# Appendix: Boron activity and titanium activity from deposition thresholds

## Threshold pressure and activity

Let a gas reaction deposit one mole of a solid component M from $b$ moles of a precursor P,

$$b\,\mathrm{P}=\mathrm{M}+\sum_i\nu_i\,\mathrm{G}_i ,$$

where $\nu_i$ is positive for gaseous products and negative for gaseous co-reactants. The gases are ideal. Pressures are divided by $p^\circ=$ 100000 Pa, so that $x=p/p^\circ$ belongs to the precursor and $x_i$ to the gas $\mathrm{G}_i$. The activity $a_\mathrm{M}$ refers to pure solid M at the same temperature, and the chemical potentials of the solids are taken as independent of the gas pressure. With $Q=\prod_i x_i^{\nu_i}$ and $\Delta_\mathrm{r}G^\circ=-RT\ln K$, the Gibbs energy of reaction per mole of M is

$$\Delta_\mathrm{r}G=-RT\ln K+RT\ln\frac{a_\mathrm{M}Q}{x^{b}} .$$

It vanishes at the threshold

$$x_\mathrm{thr}=\left(\frac{a_\mathrm{M}Q}{K}\right)^{1/b}.$$

At fixed temperature and fixed $x_i$, division by the same expression with $a_\mathrm{M}=1$ gives

$$p_\mathrm{alloy}=p_\mathrm{pure}\,a_\mathrm{M}^{1/b}. \qquad (1)$$

Insertion of the threshold into the Gibbs energy gives

$$\Delta_\mathrm{r}G=-bRT\ln\frac{p}{p_\mathrm{thr}} . \qquad (2)$$

Transfer to the solid lowers the Gibbs energy when $p>p_\mathrm{thr}$. A solid with $a_\mathrm{M}<1$ therefore takes up M in the window $p_\mathrm{alloy}<p<p_\mathrm{pure}$, where the gas is undersaturated for pure M. If uptake changes $a_\mathrm{M}$, the threshold moves with it according to (1).

## Boron uptake by titanium

For boron from boron trichloride and hydrogen,

$$\mathrm{BCl_3}+\tfrac32\,\mathrm{H_2}=\mathrm{B}+3\,\mathrm{HCl},$$

one has $b=1$ and $Q=h^3w^{-3/2}$, with $h=p_\mathrm{HCl}/p^\circ$ and $w=p_\mathrm{H_2}/p^\circ$.

The model system has three solids: pure boron, titanium metal that dissolves no boron, and stoichiometric TiB$_2$. Other borides are excluded. Boron is exchanged with the gas, while titanium is constrained to stay in the solid. The equilibria below are equilibria under this constraint.

Let $\Delta_\mathrm{f}G^\circ$ belong to the formation of one mole of TiB$_2$ from pure titanium and two moles of pure boron. Where metal and boride coexist, $\mu_\mathrm{Ti}+2\mu_\mathrm{B}=\mu_{\mathrm{TiB_2}}$, and hence

$$\Delta_\mathrm{f}G^\circ=RT\ln\left(a_\mathrm{Ti}a_\mathrm{B}^2\right),\qquad a_\mathrm{B}=a_\mathrm{Ti}^{-1/2}\exp\frac{\Delta_\mathrm{f}G^\circ}{2RT}. \qquad (3)$$

For pure titanium $a_\mathrm{Ti}=1$. This boron activity sets the threshold at which the metal begins to turn into the boride.

Write $\lg$ for the decadic logarithm and $y=\lg x_\mathrm{thr}$, with the index B for a pure boron substrate and T for pure titanium. Over the temperature range of the data, the standard enthalpies and entropies of both reactions are taken as constant:

$$\Delta_\mathrm{r}G^\circ=\Delta_\mathrm{r}H-T\Delta_\mathrm{r}S,\qquad \Delta_\mathrm{f}G^\circ=\Delta_\mathrm{f}H-T\Delta_\mathrm{f}S .$$

With $\Lambda=R\ln10$, the thresholds become

$$y_\mathrm{B}=\lg Q-\frac{\Delta_\mathrm{r}S}{\Lambda}+\frac{\Delta_\mathrm{r}H}{\Lambda T}, \qquad (4)$$

$$z\equiv y_\mathrm{T}-y_\mathrm{B}=\lg a_\mathrm{B}=-\frac{\Delta_\mathrm{f}S}{2\Lambda}+\frac{\Delta_\mathrm{f}H}{2\Lambda T}. \qquad (5)$$

The factor 2 in (5) counts the boron atoms per formula unit. It is separate from the precursor exponent $b=1$.

## The inverse problem

The thresholds below are made up for this exercise, in the form in which a simulation with boron exchange between gas and solid would return them. Each run holds HCl at 2000 Pa and H$_2$ at 50000 Pa, and brackets the BCl$_3$ pressure at which the solid begins to gain boron.

| $T$ (K) | $y_\mathrm{B}$, on boron | $y_\mathrm{T}$, on titanium | $z=y_\mathrm{T}-y_\mathrm{B}$ |
|---|---|---|---|
| 1200 | −3.67 | −10.22 | −6.55 |
| 1300 | −4.15 | −10.07 | −5.92 |
| 1400 | −4.49 | −9.97 | −5.48 |
| 1500 | −4.79 | −9.96 | −5.17 |
| 1600 | −5.12 | −9.87 | −4.75 |

One further run, at 1400 K and with the same HCl and H$_2$ pressures, uses titanium diluted by a second metal. Its threshold is $y_\mathrm{A}=$ −9.81. The second metal forms no boride, does not enter TiB$_2$ and does not react with the gas.

Before rounding, each $y$ has an independent random error with mean zero and standard deviation $s=$ 0.03. The values are then rounded to steps of $r=$ 0.01. The quantities sought are $\Delta_\mathrm{r}H$, $\Delta_\mathrm{r}S$, $\Delta_\mathrm{f}H$, $\Delta_\mathrm{f}S$ and the titanium activity of the diluted metal, each with its standard error.

## Inference of the four thermodynamic parameters

Define $u=T_0/T$ with $T_0=$ 1000 K. Equations (4) and (5) make both threshold series straight lines in $u$:

$$y_\mathrm{B}=\alpha_\mathrm{B}+\beta_\mathrm{B}u,\qquad y_\mathrm{T}=\alpha_\mathrm{T}+\beta_\mathrm{T}u .$$

All errors have the same variance, so the sum of squared residuals is minimised without weights. Each line has its own two parameters, and the minimisation separates into two fits. With $n=5$ temperatures, mean $\bar u$ and $S=\sum_j(u_j-\bar u)^2$,

$$\beta=\frac1S\sum_j(u_j-\bar u)\,y_j,\qquad \alpha=\bar y-\beta\bar u . \qquad (6)$$

The fits give $\beta_\mathrm{B}=$ 6.82, $\alpha_\mathrm{B}=$ −9.36, $\beta_\mathrm{T}=$ −1.58 and $\alpha_\mathrm{T}=$ −8.878. Formula (6) is linear in the data and both series share the same $u_j$. The line through the differences $z_j$ therefore has

$$\beta_z=\beta_\mathrm{T}-\beta_\mathrm{B},\qquad \alpha_z=\alpha_\mathrm{T}-\alpha_\mathrm{B}.$$

Comparison with (4) and (5) yields

$$\Delta_\mathrm{r}H=\Lambda T_0\beta_\mathrm{B},\qquad \Delta_\mathrm{r}S=\Lambda(\lg Q-\alpha_\mathrm{B}),$$

$$\Delta_\mathrm{f}H=2\Lambda T_0\beta_z,\qquad \Delta_\mathrm{f}S=-2\Lambda\alpha_z . \qquad (7)$$

The sign in the last expression follows from $G=H-TS$. The HCl and H$_2$ pressures enter $\Delta_\mathrm{r}S$ through $\lg Q=$ −4.65, and they drop out of both formation quantities.

## How random errors carry through

A rounding error spread uniformly between $-r/2$ and $r/2$ has the variance

$$\frac1r\int_{-r/2}^{r/2}t^2\,dt=\frac{r^2}{12}.$$

Taken as independent of the random error, it gives each threshold the variance $\sigma^2=s^2+r^2/12$, so that $\sigma=$ 0.0301.

In (6) the datum $y_j$ enters the slope with the coefficient $c_j=(u_j-\bar u)/S$. Since $\sum_jc_j^2=1/S$ and $\sum_jc_j=0$,

$$\operatorname{var}\beta=\frac{\sigma^2}{S},\qquad \operatorname{cov}(\bar y,\beta)=\frac{\sigma^2}{n}\sum_jc_j=0 .$$

A fitted value $\bar y+\beta(u-\bar u)$ then has the variance

$$\operatorname{var}\,y(u)=\sigma^2\left[\frac1n+\frac{(u-\bar u)^2}{S}\right], \qquad (8)$$

and the intercept is the case $u=0$. For the differences, $\sigma^2$ is replaced by $2\sigma^2$, because $z_j$ contains two independent thresholds. Write $e_H$ and $e_S$ for the standard errors of the gas reaction's enthalpy and entropy:

$$e_H=\frac{\Lambda T_0\sigma}{\sqrt S},\qquad e_S=\Lambda\sigma\sqrt{\frac1n+\frac{\bar u^2}{S}} .$$

The errors of $\Delta_\mathrm{f}H$ and $\Delta_\mathrm{f}S$ are $2\sqrt2$ times as large. One factor 2 stems from the stoichiometry in (7), and $\sqrt2$ from the subtraction. The results for the model system are as follows.

| Quantity | Value | Standard error | Unit |
|---|---|---|---|
| $\Delta_\mathrm{r}H$ | 131 | 3.50 | kJ/mol |
| $\Delta_\mathrm{r}S$ | 90.3 | 2.54 | J/(mol K) |
| $\Delta_\mathrm{f}H$ | −321 | 9.90 | kJ/mol |
| $\Delta_\mathrm{f}S$ | −18.6 | 7.18 | J/(mol K) |

The scatter about the two lines tests the model. Ten data and four fitted parameters leave six degrees of freedom, and the sum of squared residuals divided by $\sigma^2$ is $\chi^2=$ 6.15. If the total errors are treated as normal, the probability of a value at least this large is

$$P=\int_{\chi^2}^{\infty}\frac{t^2e^{-t/2}}{16}\,dt=e^{-\chi^2/2}\left(1+\frac{\chi^2}{2}+\frac{\chi^4}{8}\right),$$

which is 0.41.

### Correlated parameters

The errors of $\Delta_\mathrm{f}H$ and $\Delta_\mathrm{f}S$ are not independent. From $\alpha_z=\bar z-\beta_z\bar u$ follows $\operatorname{cov}(\alpha_z,\beta_z)=-\bar u\operatorname{var}\beta_z$. The minus sign in (7) turns this into a positive correlation between enthalpy and entropy,

$$\rho=\frac{\bar u}{\sqrt{S/n+\bar u^2}} ,$$

here 0.9948. The variance of the Gibbs energy of formation is

$$\operatorname{var}\Delta_\mathrm{f}G^\circ=\operatorname{var}\Delta_\mathrm{f}H+T^2\operatorname{var}\Delta_\mathrm{f}S-2T\operatorname{cov}(\Delta_\mathrm{f}H,\Delta_\mathrm{f}S),$$

which equals

$$\operatorname{var}\Delta_\mathrm{f}G^\circ=8\Lambda^2T^2\sigma^2\left[\frac1n+\frac{(u-\bar u)^2}{S}\right]. \qquad (9)$$

At 1400 K this gives $\Delta_\mathrm{f}G^\circ=$ −295 kJ/mol with a standard error of 1.03 kJ/mol. Without the covariance the error would come out as 14.1 kJ/mol, more than ten times too large. The data thus fix the Gibbs energy inside the temperature range far more tightly than its division into enthalpy and entropy.

The two enthalpies are correlated as well, since the boron thresholds enter both. From $\beta_z=\beta_\mathrm{T}-\beta_\mathrm{B}$ follows $\operatorname{cov}(\beta_\mathrm{B},\beta_z)=-\sigma^2/S$, and therefore $\operatorname{cov}(\Delta_\mathrm{r}H,\Delta_\mathrm{f}H)=-2e_H^2$. The enthalpy of uptake by titanium per mole of boron is

$$\Delta_\mathrm{r}H+\tfrac12\Delta_\mathrm{f}H=\Lambda T_0\beta_\mathrm{T} .$$

Its variance is $e_H^2+2e_H^2-2e_H^2=e_H^2$. The value is −30.2 kJ/mol, with a standard error of 3.50 kJ/mol. It is negative, whereas $\Delta_\mathrm{r}H$ is positive. In the fitted model, heating therefore raises the threshold on titanium and lowers the threshold on pure boron, and the window between them narrows.

## How systematic errors carry through

Suppose that the simulation misstates the Gibbs energy of the gas reaction by a constant $\varepsilon$ per mole of boron, through its description of the gas molecules. Both thresholds then shift by

$$\delta y_\mathrm{B}=\delta y_\mathrm{T}=\frac{\varepsilon}{\Lambda T}=\frac{\varepsilon}{\Lambda T_0}\,u .$$

Both slopes change by $\varepsilon/(\Lambda T_0)$. The inferred $\Delta_\mathrm{r}H$ is wrong by $\varepsilon$, while $\Delta_\mathrm{f}H$ and $\Delta_\mathrm{f}S$ are unchanged.

If HCl is held at $(1+\delta)$ times its stated pressure in all runs, both intercepts rise by $3\lg(1+\delta)$. The inferred $\Delta_\mathrm{r}S$ is then wrong by $-3R\ln(1+\delta)$, and the formation quantities again stay as they were.

An error in the Gibbs energy of TiB$_2$ alone or of pure boron alone does not cancel in $\Delta_\mathrm{f}G^\circ$. An error $\eta$ in the molar Gibbs energy of TiB$_2$ shifts $y_\mathrm{T}$ by $\eta/(2\Lambda T)$, and so $\Delta_\mathrm{f}G^\circ$ by $\eta$. An error $\eta$ in the molar Gibbs energy of pure boron shifts $y_\mathrm{B}$ by $\eta/(\Lambda T)$ and leaves $y_\mathrm{T}$ in place, so that $\Delta_\mathrm{f}G^\circ$ changes by $-2\eta$.

## Activity of titanium in the diluted metal

At the threshold an infinitesimal amount of titanium is converted, so $a_\mathrm{Ti}$ has its value in the unreacted metal. Equations (1) and (3) give

$$y_\mathrm{A}-y_\mathrm{T}=-\tfrac12\lg a_\mathrm{Ti},\qquad \lg a_\mathrm{Ti}=-2\,(y_\mathrm{A}-y_\mathrm{T}). \qquad (10)$$

Dilution of titanium raises the threshold, whereas the binding of boron in the boride lowers it. The estimate adopted for $y_\mathrm{T}$ at 1400 K is the value on the fitted line, −10.01, which uses all five runs on titanium. Equation (10) then yields $\lg a_\mathrm{Ti}=$ −0.393 and $a_\mathrm{Ti}=$ 0.405.

The reading $y_\mathrm{A}$ is independent of the fitted line. With (8) and $u_\mathrm{A}=T_0/T_\mathrm{A}$, where $T_\mathrm{A}$ is the temperature of this run,

$$\operatorname{var}\lg a_\mathrm{Ti}=4\sigma^2\left[1+\frac1n+\frac{(u_\mathrm{A}-\bar u)^2}{S}\right].$$

The standard error of $\lg a_\mathrm{Ti}$ is 0.066. One standard error to either side spans activities from 0.348 to 0.472.

There is a window of gas undersaturated for pure boron from which the diluted metal takes up boron as long as $a_\mathrm{B}<1$, that is, by (3), for

$$a_\mathrm{Ti}>\exp\frac{\Delta_\mathrm{f}G^\circ}{RT}.$$

At 1400 K the right-hand side is 9.5 × 10⁻¹², and the inferred activity satisfies the condition.

## A gas inside the window

Consider BCl$_3$ at 0.001 Pa and 1350 K, with HCl and H$_2$ as before. The fitted lines place the threshold at 4.85 Pa on pure boron and at 8.95 × 10⁻⁶ Pa on pure titanium. Their ratio is the boron activity at the coexistence of titanium and TiB$_2$, 1.85 × 10⁻⁶.

Equation (2) with $b=1$ gives $\Delta_\mathrm{r}G=$ 95.3 kJ/mol for deposition of pure boron and −52.9 kJ/mol for uptake by titanium, both per mole of boron. By (8), each has a standard error of 0.36 kJ/mol from the threshold data. The first value is positive and the second negative. This gas does not deposit pure boron, yet it converts titanium into TiB$_2$ in the model system.

The two fitted threshold lines approach each other as the temperature rises. They are plotted with the thresholds from the exercise, for HCl held at 2000 Pa and H$_2$ at 50000 Pa. The single point for the gas at 1350 K lies between the lines, above the threshold on titanium and below that on boron.

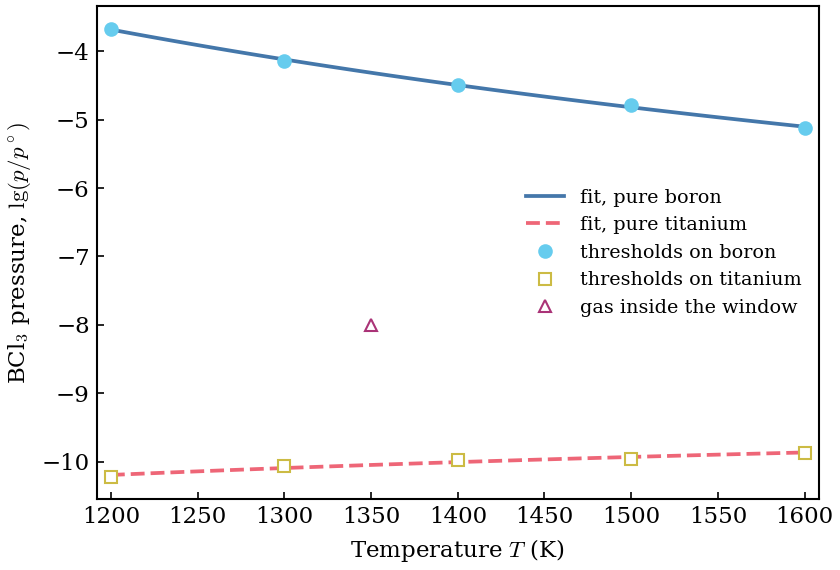

